# Worked problem: density response of a power-modulated hydrogen inductive source

## Problem

A cylindrical inductive source of radius $R$ = 15 cm and length $L$ = 15 cm holds hydrogen at $p_g$ = 3 Pa and $T_g$ = 500 K. The electrons absorb the power $P=P_0(1+\epsilon\cos\Omega t)$, with $P_0$ = 500 W, $\epsilon$ = 5 % and $\Omega/2\pi$ = 10 kHz.

Use a global model with volume $V$, wall area $A$, fixed gas density $n_g$ and prescribed absorbed power. The plasma is quasineutral, with density $n$ and Maxwellian electrons of temperature $T_e$, expressed in energy units. Each ionisation yields one H$_3^+$ ion of mass $M$ = 3 amu, and charged particles are lost at the wall. The rates per electron for ionisation, lumped excitation and wall loss are

$$\nu_{iz}=n_gK_{iz}e^{-E_{iz}/T_e},\qquad \nu_{ex}=n_gK_{ex}e^{-E_{ex}/T_e},\qquad \nu_w=h\frac{A}{V}\sqrt{\frac{T_e}{M}}.$$

These events take the energies $E_{iz}$, $E_{ex}$ and $\kappa T_e$, respectively, from the electron population. The following parameters are assumed, so the results describe this model.

| Assumed parameter | Value |
|---|---|
| Ionisation prefactor $K_{iz}$ | 10⁻¹⁴ m³/s |
| Excitation prefactor $K_{ex}$ | 10⁻¹⁴ m³/s |
| Ionisation energy $E_{iz}$ | 15 eV |
| Excitation energy $E_{ex}$ | 10 eV |
| Edge-to-bulk density ratio $h$ | 0.1 |
| Wall energy factor $\kappa$ | 7 |

Working to first order in $\epsilon$:

1. Find the steady state.
2. Derive the density response and decide whether it can ring.
3. Find the response times.
4. Find the density amplitude and phase lag, and the temperature amplitude.
5. After a small power step, how long does the density take to complete 90 % of its change?

## Solution

### 1. Steady state

Define the net growth rate $\nu_{net}=\nu_{iz}-\nu_w$ and the energy loss rate per electron

$$F=\nu_{iz}E_{iz}+\nu_{ex}E_{ex}+\kappa T_e\nu_w.$$

The particle and energy balances are

$$\frac{dn}{dt}=\nu_{net}\,n,\qquad \frac{d}{dt}\left(\tfrac32 nT_e\right)=\frac{P}{V}-nF.$$

The ideal gas law gives $n_g=p_g/k_BT_g$ = 4.35 × 10²⁰ m⁻³. The geometry gives $V=\pi R^2L$ = 0.0106 m³ and $A/V=2/R+2/L$ = 26.7 m⁻¹.

A steady state requires $\nu_{iz}=\nu_w\equiv\nu_0$. The ratio $\nu_{iz}/\nu_w$ rises monotonically for $T_e<2E_{iz}$, and we take the root in that range. Numerical solution gives $T_0$ = 2.93 eV and $\nu_0$ = 2.59 × 10⁴ s⁻¹. The three terms $F_j$ of $F$ are then:

| Channel | $F_j$ (eV/s) | Slope $d\ln F_j/d\ln T_e$ |
|---|---|---|
| Ionisation | 3.88 × 10⁵ | $E_{iz}/T_0$ = 5.12 |
| Excitation | 1.43 × 10⁶ | $E_{ex}/T_0$ = 3.42 |
| Wall | 5.30 × 10⁵ | 3/2 |

Their sum is $F_0$ = 2.35 × 10⁶ eV/s, so $n_0=P_0/(VF_0)$ = 1.25 × 10¹⁷ m⁻³.

### 2. Linear response

Write $x=\delta n/n_0$, $y=\delta T_e/T_0$ and $p=\delta P/P_0$. At the steady state, define

$$w=\frac{F_0}{\tfrac32T_0},\qquad g=\frac{d\nu_{net}}{d\ln T_e},\qquad \varphi=\frac{d\ln F}{d\ln T_e}.$$

Here $w>0$ and $g$ are rates, and $\varphi$ is dimensionless. Since $\nu_{net}(T_0)=0$, the particle balance becomes

$$\dot x=g\,y.$$

The stored energy changes by the fraction $x+y$, and the loss $nF$ by the fraction $x+\varphi y$. Dividing the energy balance by $\tfrac32n_0T_0$ and using $P_0/V=n_0F_0$ gives

$$\dot x+\dot y=w\,(p-x-\varphi y).$$

Substituting $y=\dot x/g$ and multiplying by $g$ yields

$$\ddot x+(g+\varphi w)\,\dot x+gw\,x=gw\,p.$$

For perturbations proportional to $e^{st}$,

$$\boxed{\frac{\delta n}{n_0}=\frac{gw}{s^2+(g+\varphi w)s+gw}\,\frac{\delta P}{P_0}}$$

Ringing requires complex poles, that is, a negative discriminant $\Delta$ of the denominator. But

$$\Delta=(g+\varphi w)^2-4gw=(g-\varphi w)^2+4gw(\varphi-1).$$

For $g>0$ and $\varphi\ge1$, neither term on the right is negative, so the poles are real. Their product $gw$ is positive and their sum $-(g+\varphi w)$ is negative, so both are negative. **Under these conditions the density cannot ring.**

### 3. Response times

Differentiating the model rates gives

$$g=\nu_0\left(\frac{E_{iz}}{T_0}-\frac12\right),\qquad \varphi=\frac{1}{F_0}\left(F_{iz}\frac{E_{iz}}{T_0}+F_{ex}\frac{E_{ex}}{T_0}+\frac32F_w\right).$$

Thus $\varphi$ is the loss-weighted mean of the tabulated slopes. Because $T_0<E_{ex}<E_{iz}$, each slope exceeds 1, which makes $\varphi>1$ and $g>0$: the source is overdamped.

The values are $g$ = 1.20 × 10⁵ s⁻¹, $w$ = 5.34 × 10⁵ s⁻¹ and $\varphi$ = 3.27. Writing the poles as $-1/\tau_1$ and $-1/\tau_2$,

$$\tau_{1,2}=\frac{2}{g+\varphi w\mp\sqrt\Delta},$$

we find $\tau_1$ = 28.6 µs and $\tau_2$ = 0.547 µs.

### 4. Sinusoidal modulation

Since $\tau_1\tau_2=1/(gw)$, the transfer function factors as $1/[(1+s\tau_1)(1+s\tau_2)]$. Setting $s=i\Omega$ gives $x=\epsilon G\cos(\Omega t-\theta)$, with

$$G=\frac{1}{\sqrt{(1+\Omega^2\tau_1^2)(1+\Omega^2\tau_2^2)}},\qquad \theta=\arctan\Omega\tau_1+\arctan\Omega\tau_2.$$

The gain falls monotonically with frequency, so there is no resonance peak. At $\Omega$ = 6.28 × 10⁴ rad/s, $G$ = 0.486. The density amplitude is $\epsilon G$ = **2.43 %**, and it lags the power by **63°**.

From $y=\dot x/g$, the temperature leads the density by a quarter period. Its amplitude is $\epsilon G\Omega/g$ = **1.28 %**.

Setting $s=i\Omega$ in the linear response gives both amplitudes at any modulation frequency, and they are plotted here for $\epsilon$ = 5 % about the same steady state. The density follows the power at low frequency and falls off, with no resonance peak, beyond $1/(2\pi\tau_1)$ = 5.56 kHz. The temperature amplitude instead rises to a broad plateau near 1.4 %, exceeds the density amplitude for $\Omega>g$, and falls beyond $1/(2\pi\tau_2)$ = 291 kHz.

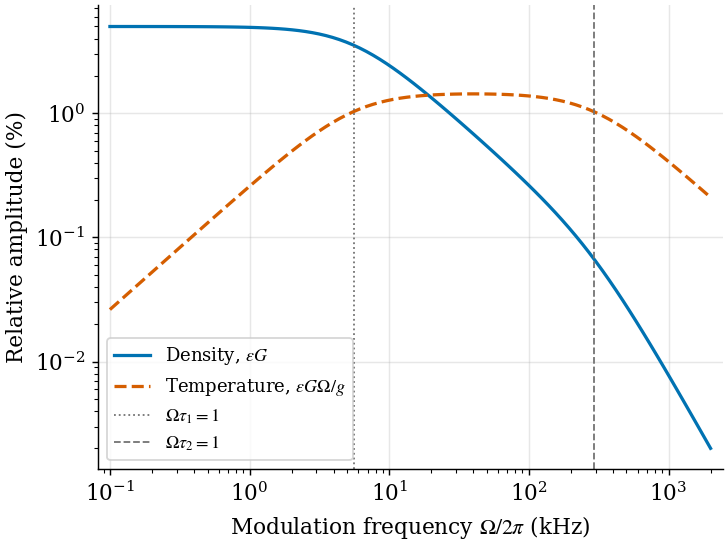

### 5. Power step

For a step of relative height $p_0$ at $t=0$, the initial conditions $x=y=0$ imply $\dot x=0$. The solution is

$$\frac{x(t)}{p_0}=1-\frac{\tau_1e^{-t/\tau_1}-\tau_2e^{-t/\tau_2}}{\tau_1-\tau_2}.$$

Its slope, $(e^{-t/\tau_1}-e^{-t/\tau_2})/(\tau_1-\tau_2)$, is positive for $t>0$, so the density approaches its new value without overshoot. Solving numerically, it completes 90 % of its change after **66.4 µs**. At long times $x\to p_0$ and $y\to0$: the density changes by the same fraction as the power, and the electron temperature returns to $T_0$.